# Horizontal ribbon growth: how a linearised $h$ enters the wedge length

## Result and premises

A sheet freezes on top of its melt and is pulled horizontally. The solid forms a wedge that reaches thickness $t$ after the length

$$l_0=\frac{\rho L V}{T_m-T_a}\left[\frac{t}{h}+\frac{t^2}{2k}\right].\tag{1}$$

Conventions:

- $x$ runs along the pull direction from the leading edge of the solid; $s(x)$ is the local thickness, with $s(0)=0$ and $s(l)=t$.
- $V$ is the speed of the solid, $\rho$ its density, $k$ its constant conductivity, $L$ the latent heat per unit mass.
- $T_s(x)$ is the top-surface temperature; $q$ is the heat flux leaving the top, positive upwards.

Premises kept throughout:

- Growth is steady, and the melt is at $T_m$, so it conducts no heat to the interface.
- Heat flows across the thickness only, and the heat capacity of the solid is set to zero. The flux is then the same at every depth below a given point of the surface.

**Assumption examined:** the surface loses heat as $q=h(T_s-T_a)$ with one constant $h$, although the cooling is radiative.

## Where the assumption enters

Per unit top area, mass freezes at the rate $\rho V\,ds/dx$. Two balances follow:

$$\rho L V\frac{ds}{dx}=q,\qquad q=\frac{k(T_m-T_s)}{s}.\tag{2}$$

Neither contains $h$. It enters with the surface law. Eliminating $T_s$ between $q=h(T_s-T_a)$ and (2) gives

$$q=\frac{T_m-T_a}{1/h+s/k},$$

and integrating $dx=\rho LV\,ds/q$ from $s=0$ to $t$ gives (1).

## Dropping it

Take an opaque grey surface of constant emissivity $\varepsilon$ facing black surroundings at $T_a<T_m$, with radiation as the whole of the cooling. With $u=T_m-T_s$,

$$q(u)=\varepsilon\sigma\left[(T_m-u)^4-T_a^4\right].\tag{3}$$

Two coefficients must be kept apart:

$$h=\frac{q_0}{T_m-T_a},\quad q_0=\varepsilon\sigma(T_m^4-T_a^4)\qquad\text{(secant)},$$

$$h_r=-\left.\frac{dq}{du}\right|_{u=0}=4\varepsilon\sigma T_m^3\qquad\text{(tangent)}.$$

The $h$ in (1) is taken as the secant value, which gives the correct flux at the leading edge, where $T_s=T_m$. As the solid thickens, its surface cools, and the flux at first falls with slope $h_r$ in $u$ instead of $h$.

**Expansion.** Near $T_m$,

$$q=q_0-h_ru+cu^2+O(u^3),\qquad c=6\varepsilon\sigma T_m^2.$$

Insert $u=sq/k$ from (2) and divide by $q$:

$$\frac{q_0}{q}=1+\frac{h_rs}{k}-\frac{c\,q_0s^2}{k^2}+O(s^3).\tag{4}$$

Integrate $dx=\rho LV\,ds/q$:

$$l=\rho LV\left[\frac{t}{q_0}+\frac{h_rt^2}{2kq_0}-\frac{c\,t^3}{3k^2}+O(t^4)\right].\tag{5}$$

Since $q_0=h(T_m-T_a)$, the first term is that of (1). The second is the conduction term of (1) multiplied by $h_r/h$. The first correction is therefore

$$\boxed{\;\delta l=\frac{\rho LV}{T_m-T_a}\,\frac{t^2}{2k}\left(\frac{h_r}{h}-1\right)\;}\tag{6}$$

With the Biot number $\mathrm{Bi}=ht/k$,

$$\frac{\delta l}{l_0}=\left(\frac{h_r}{h}-1\right)\frac{\mathrm{Bi}}{2+\mathrm{Bi}}.$$

**Ratio of slopes.** With $\theta=T_a/T_m$,

$$\frac{h_r}{h}=\frac{4}{1+\theta+\theta^2+\theta^3}.$$

This lies between 1 (as $\theta\to1$) and 4 (as $\theta\to0$), so $\delta l>0$: formula (1) gives too short a wedge.

**Bounds.** The flux (3) is a convex function of $u$ for $0\le u\le T_m-T_a$. It lies below its chord $q_0-hu$ and above its tangent $q_0-h_ru$. At fixed $s$, the conducted flux $ku/s$ rises with $u$ while all three surface laws fall, so a higher surface law meets it at a higher flux. A higher flux means a shorter wedge. Hence

$$l_0<l<l_0+\delta l.$$

## Size for a 1 mm sheet

Model semiconductor sheet:

- Given: $t=$ 1 mm, $V=$ 5 mm/s, $T_a=$ 500 K.
- Assumed: $T_m=$ 1700 K, $\varepsilon=$ 0.6, $k=$ 25 W/(m K), $\rho=$ 2500 kg/m³, $L=$ 1800 J/g.

Coefficients:

- $q_0=$ 282 kW/m²
- $h=$ 235 W/(m² K) and $h_r=$ 669 W/(m² K), ratio 2.84
- $\mathrm{Bi}=$ 0.00940

| Contribution to the length | mm |
|---|---|
| $\rho LVt/q_0$ | 79.8 |
| conduction term of (1) | 0.375 |
| first correction $\delta l$ | 0.692 |
| next term of (5) | −0.00708 |

Formula (1) gives $l_0=$ 80.2 mm. The correction adds 0.863 % of this.

**Check against the full law.** Use $u$ as the integration variable, with $s=ku/q(u)$:

$$l=\rho LV\int_0^{u_t}\frac{1}{q(u)}\,\frac{d}{du}\!\left[\frac{ku}{q(u)}\right]du,\qquad \frac{ku_t}{q(u_t)}=t.$$

Here $u_t=$ 11.0 K, and the integral gives $l-l_0=$ 0.685 mm, against $\delta l=$ 0.692 mm from (6).

The full excess $l-l_0$ falls increasingly below the first correction $\delta l$ as the sheet thickens, yet both stay above the conduction term of (1). The three lengths are plotted against the thickness $t$, with $V=$ 5 mm/s, $T_a=$ 500 K and the material constants of the model sheet held fixed.

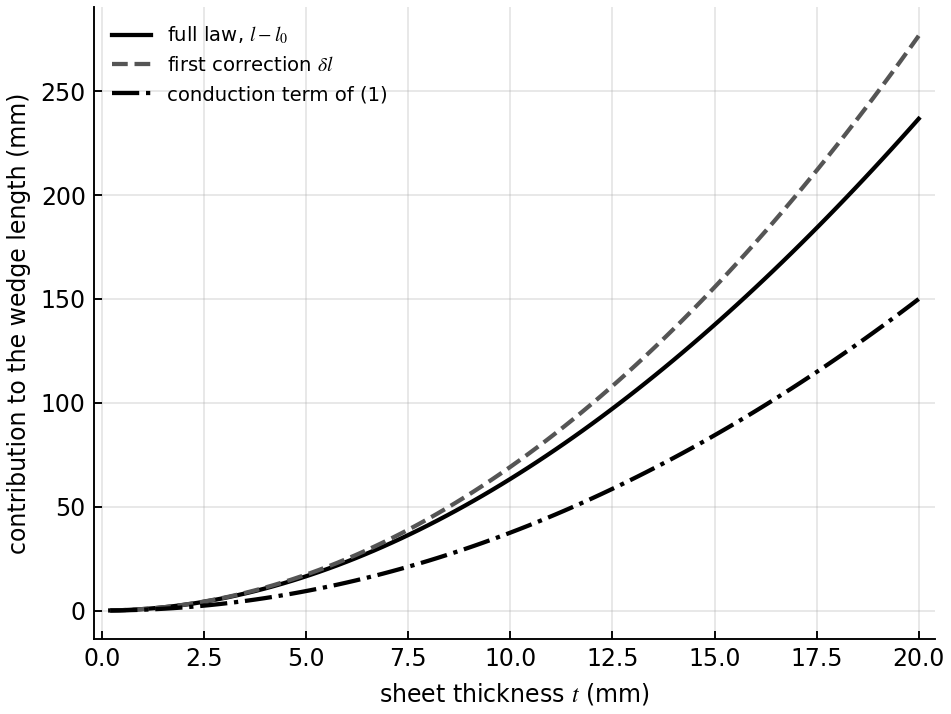

Two readings of the table:

- The correction is a small part of the whole length, because it carries a factor $\mathrm{Bi}$.
- It is larger than the conduction term it corrects, because $h_r>2h$ here. Keeping the $t^2$ term of (1) with the secant $h$ therefore captures less than half of the true $t^2$ term.

## What it does to the thickness

Suppose the wedge is given the length $l_0$. The sheet then leaves it too thin by $\delta t\approx\delta l\,(ds/dx)$. To leading order $ds/dx=q_0/(\rho LV)$, so

$$\delta t=\frac{(h_r-h)\,t^2}{2k}.$$

The pull speed and latent heat cancel. For the model sheet $\delta t=$ 8.67 µm.

## Repairing the formula

The tangent law can itself be written in Newton's form:

$$q_0-h_ru=h_r(T_s-T^*),\qquad T^*=T_m-\frac{q_0}{h_r}.$$

So (1) reproduces $l_0+\delta l$ if **both** replacements are made:

$$h\to h_r,\qquad T_a\to T^*.$$

For the model sheet $T^*=$ 1280 K, an effective ambient above the real one.

Replacing $h$ by $h_r$ while keeping the real $T_a$ spoils the leading term: it becomes $\rho LVt/[h_r(T_m-T_a)]$, too small by the factor $h_r/h=$ 2.84. A linearised radiation coefficient must therefore be stated together with the ambient temperature that belongs to it.